# Recess in a laminated slit: comments for the margin

**Beside the result itself.** A long slit of width $w$ and depth $H$ cuts through a laminate of Ru layers and inert spacers. Both sidewalls expose metal over the area fraction $f$, and the floor is inert. Etchant of concentration $c$ diffuses in with diffusivity $D$. The metal takes it up at the flux $kc$ per metal area. While the lateral recess is small, the etch rates at floor and mouth obey

$$\frac{v(H)}{v(0)}=\frac{1}{\cosh P},\qquad P^2=\frac{2fkH^2}{Dw}.$$

The comments below read this backwards: from recess depths to $P$, $k$ and $D$.

**Data for the inversion.** These values were made for the exercise, and the recesses are rounded to one decimal.

| Quantity | Value |
|---|---|
| slit depth $H$ | 10200 nm |
| slit width $w$ | 400 nm |
| metal fraction $f$ | 0.4 |
| number of metal layers $N$ | 51 |
| etch time $t$ | 60 s |
| recess of top layer, $r_t$ | 19.0 nm |
| recess of middle layer, $r_m$ | 12.0 nm |
| recess of bottom layer, $r_b$ | 9.8 nm |
| standard error $s$ of each recess, rounding included | 0.3 nm |

The errors of the three recesses are independent. One more quantity links etchant to metal: $\beta$, the volume of metal removed per volume of bath solution whose etchant is fully consumed. It is assumed to be 4 × 10⁻⁵. The inferred $k$ and $D$ therefore belong to this model of the Ru layers.

**Beside "by a mass balance": where the 2 and the $f$ enter.** Let $z$ run from the mouth to the floor. Per unit length of slit, a slice of height $dz$ has the cross-section $w$ for diffusion and the metal area $2f\,dz$ for uptake. In the steady state

$$Dw\,\frac{d^2c}{dz^2}=2fk\,c .$$

The bath fixes $c(0)=c_0$, and the inert floor requires $c'(H)=0$. Hence

$$c(z)=c_0\,\frac{\cosh[P(1-z/H)]}{\cosh P}.$$

The flux $kc$ exhausts a bath volume $kc/c_0$ per metal area and time, so the recess grows as

$$r(z)=\beta kt\,\frac{c(z)}{c_0}.$$

**Beside "measure the ratio": what it can tell.** First place the top layer at the mouth and the bottom layer at the floor. Then

$$P=\operatorname{arcosh}\frac{r_t}{r_b},\qquad k=\frac{r_t}{\beta t},\qquad D=\frac{2fkH^2}{wP^2}.$$

The ratio fixes $P$, and with the geometry it fixes $k/D$, whatever $\beta$ is. Separating $k$ from $D$ takes the absolute recess and $\beta$; both constants scale as $1/\beta$. The data give $P=$ 1.28, $k=$ 7.92 × 10⁻⁴ cm/s and $D=$ 1.00 × 10⁻⁵ cm²/s.

**Beside "the profile is a hyperbolic cosine": a test without parameters.** Two recesses determine two unknowns, so the third can contradict the model. At half depth the profile gives $r_m=r_b\cosh(P/2)$. With $\cosh^2(P/2)=(1+\cosh P)/2$ and $\cosh P=r_t/r_b$,

$$r_m=\sqrt{\frac{r_b(r_t+r_b)}{2}}\equiv g .$$

Neither $k$, $D$, $\beta$ nor the geometry appears. The derivatives of $g$ are $r_b/(4g)$ with respect to $r_t$ and $(r_t+2r_b)/(4g)$ with respect to $r_b$. The difference $r_m-g$ therefore has the standard error

$$\sigma=s\sqrt{1+\frac{r_b^2+(r_t+2r_b)^2}{16g^2}} .$$

Here $g=$ 11.9 nm, the difference is 0.12 nm, and $\sigma=$ 0.39 nm. The middle layer agrees with the model within one standard error.

**Beside "propagate the errors": $P$ and $k$ share a reading.** Write $\varepsilon_t=\delta r_t/r_t$ and $\varepsilon_b=\delta r_b/r_b$. Differentiating $\cosh P=r_t/r_b$ gives, to first order,

$$\delta P=\coth P\,(\varepsilon_t-\varepsilon_b),\qquad \frac{\delta k}{k}=\varepsilon_t .$$

Since $D\propto r_t/P^2$, the errors must be joined before they are squared:

$$\frac{\delta D}{D}=(1-a)\,\varepsilon_t+a\,\varepsilon_b,\qquad a=\frac{2}{P\tanh P}.$$

For independent readings the variances are

$$\sigma_P^2=\coth^2P\left(\frac{s^2}{r_t^2}+\frac{s^2}{r_b^2}\right),\qquad
\left(\frac{\sigma_D}{D}\right)^2=(1-a)^2\frac{s^2}{r_t^2}+a^2\frac{s^2}{r_b^2}.$$

Here $a=$ 1.82. As $a>1$, a top reading that is too large lowers the inferred $D$, although it raises $k$. The standard errors are 0.040 for $P$, 1.6 percent for $k$ and 5.7 percent for $D$, at fixed $\beta$.

A scale error common to both readings has $\varepsilon_t=\varepsilon_b$. It leaves $P$ unchanged and enters $k$ and $D$ with the factor 1.

**Beside "top" and "bottom": the layers have positions.** The outer layers lie half a period inside the slit. Let each period have height $p=H/N$, with its metal at the centre, and let each layer act as a sink on its central plane. Between sinks the concentration is linear. Balance at layer $n$, counted from the mouth, gives

$$c_{n-1}-2c_n+c_{n+1}=\frac{P^2}{N^2}\,c_n .$$

The inert floor means $c_{N+1}=c_N$ for the continued sequence. The solution is

$$c_n\propto\cosh[(N+\tfrac12-n)\theta],\qquad 2\sinh\frac{\theta}{2}=\frac PN .$$

The mouth lies midway between the continued layer 0 and layer 1, so its concentration is the mean of $c_0^{*}$ and $c_1$, where $c_0^{*}$ is the continued value at $n=0$. In the same scale this mean is $\cosh(N\theta)\cosh(\theta/2)$. The two readings then give

$$\frac{r_t}{r_b}=\frac{\cosh[(N-\frac12)\theta]}{\cosh(\theta/2)},\qquad
k=\frac{r_t}{\beta t}\,\frac{\cosh(N\theta)\cosh(\theta/2)}{\cosh[(N-\frac12)\theta]} .$$

Solve the first relation for $\theta$, then find $P=2N\sinh(\theta/2)$, $k$ and $D$ in turn.

| Quantity | Layers at the ends | Layers at their centres | Standard error |
|---|---|---|---|
| $P$ | 1.28 | 1.29 | 0.040 |
| $k$ (cm/s) | 7.92 × 10⁻⁴ | 8.00 × 10⁻⁴ | 1.3 × 10⁻⁵ |
| $D$ (cm²/s) | 1.00 × 10⁻⁵ | 9.95 × 10⁻⁶ | 5.8 × 10⁻⁷ |

Each shift is smaller than the standard error beside it. The third column is the result of the inversion; the errors in the last column are those of the simpler formulas.

**Beside "while the lateral recess remains small": small against what?** Two lengths answer.

The first is $D/k$. Etchant crosses a recess of depth $r$ before it reacts at the metal. Let the concentration be $c$ at the recess entrance and $c_s$ at the metal, with flux normal to the wall. Equating $D(c-c_s)/r$ with $kc_s$ gives the flux $kc/(1+kr/D)$. Integration at the mouth yields

$$r+\frac{k r^2}{2D}=\beta kt .$$

The relative correction to the linear law is $kr/(2D)$, here 7.5 × 10⁻⁵ at $r=r_t$.

The second length is $w$. In each metal layer the slit has widened to $w+2r$. Suppose that every layer had the recess $r$. Perfect mixing across each cross-section cannot lower the diffusive conductance of a period, by Rayleigh's monotonicity law. The effective width $w_e$ for transport along the slit is therefore bounded by

$$w\le w_e\le \frac{w}{1-\dfrac{2fr}{w+2r}} .$$

At fixed $P$ and $k$, $D$ scales as $1/w_e$. With $r=r_t$ in every layer, the widening lowers the inferred $D$ by at most 3.5 percent. This is smaller than the standard error of $D$, and larger than the correction from $kr/(2D)$.

**Beside "assume one dimension": what the width does.** Let $x$ be measured from the mid-plane, and let each wall take up the averaged flux $fkc$. The field

$$c\propto\cos(\lambda x)\cosh[\lambda(H-z)]$$

satisfies Laplace's equation and the inert floor. The walls at $x=\pm w/2$ require

$$\lambda\tan\frac{\lambda w}{2}=\frac{fk}{D}.$$

For a mouth concentration proportional to $\cos(\lambda x)$, the floor-to-mouth ratio along the wall is $1/\cosh(\lambda H)$. The data thus fix $\lambda H$ as they fixed $P$. Replacing the tangent by its argument returns $\lambda^2=2fk/(Dw)$. With $u=Pw/(2H)$, this replacement lowers $k/D$ by the fraction $1-u/\tan u$, here 2.1 × 10⁻⁴.

**Beside "in the steady state": how soon?** A deviation from the steady profile vanishes at the mouth and has no gradient at the floor. Its slowest mode is $\sin(\pi z/2H)$, which decays with the time constant

$$\tau=\frac{H^2}{D\,(\pi^2/4+P^2)} .$$

The inferred constants give $\tau=$ 0.025 s, against an etch time of 60 s.

**Beside "choose a suitable slit": there is a best depth.** Keep $w$, $f$, $t$ and $s$ fixed and vary $H$. Then $r_t$ stays fixed in the end-layer model, while $r_b=r_t/\cosh P$. The relative error becomes

$$\frac{\sigma_P}{P}=\frac{s}{r_t}\,\frac{\sqrt{1+\cosh^2P}}{P\tanh P}.$$

A shallow slit gives a ratio near 1 that carries little information; a deep one leaves a small bottom recess. Setting the logarithmic derivative to zero gives

$$\frac{\sinh 2P}{3+\cosh 2P}=\frac1P+\frac{2}{\sinh 2P}.$$

For $P>0$ the left side rises from 0 to 1 and the right side falls from infinity to 0, so there is one crossing, a minimum. It lies at $P=$ 1.59. Since $P\propto H$, the best depth for this model is 1.26 × 10⁴ nm. At that depth the factor multiplying $s/r_t$ is 1.87, compared with 1.99 for the slit measured here.

The plot below shows $\sigma_P/P$ against the slit depth in the end-layer model, with $w=$ 400 nm, $f=$ 0.4, $t=$ 60 s, $s=$ 0.3 nm and the inferred $k$ and $D$ held fixed. The error climbs steeply towards shallow slits and more gently towards deep ones. The minimum is broad, and the measured slit lies on its shallow side with an error only slightly above the lowest value.

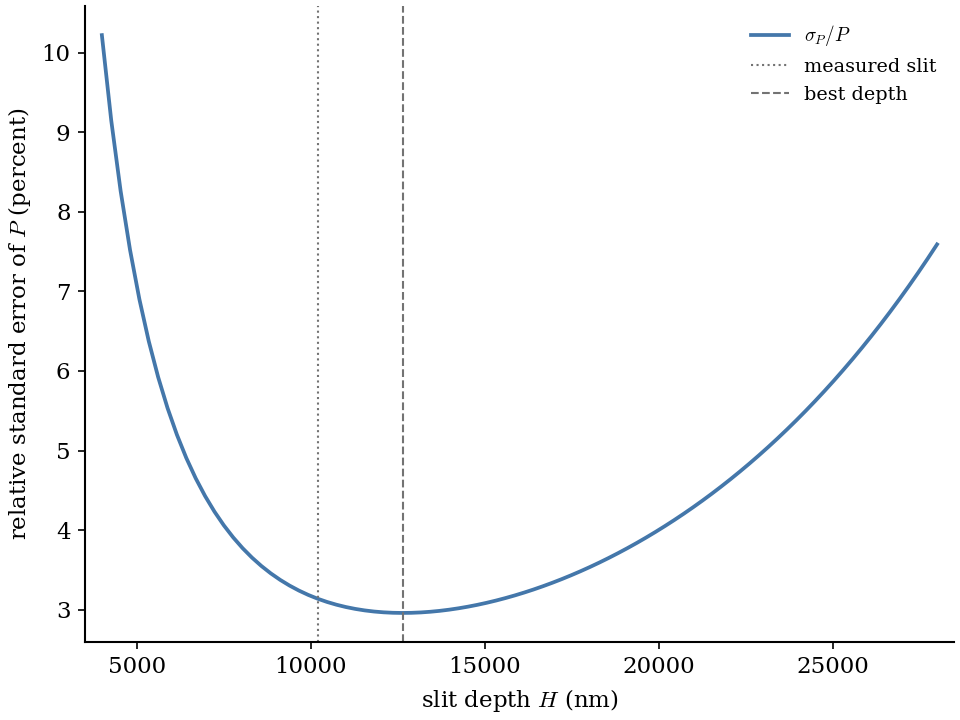

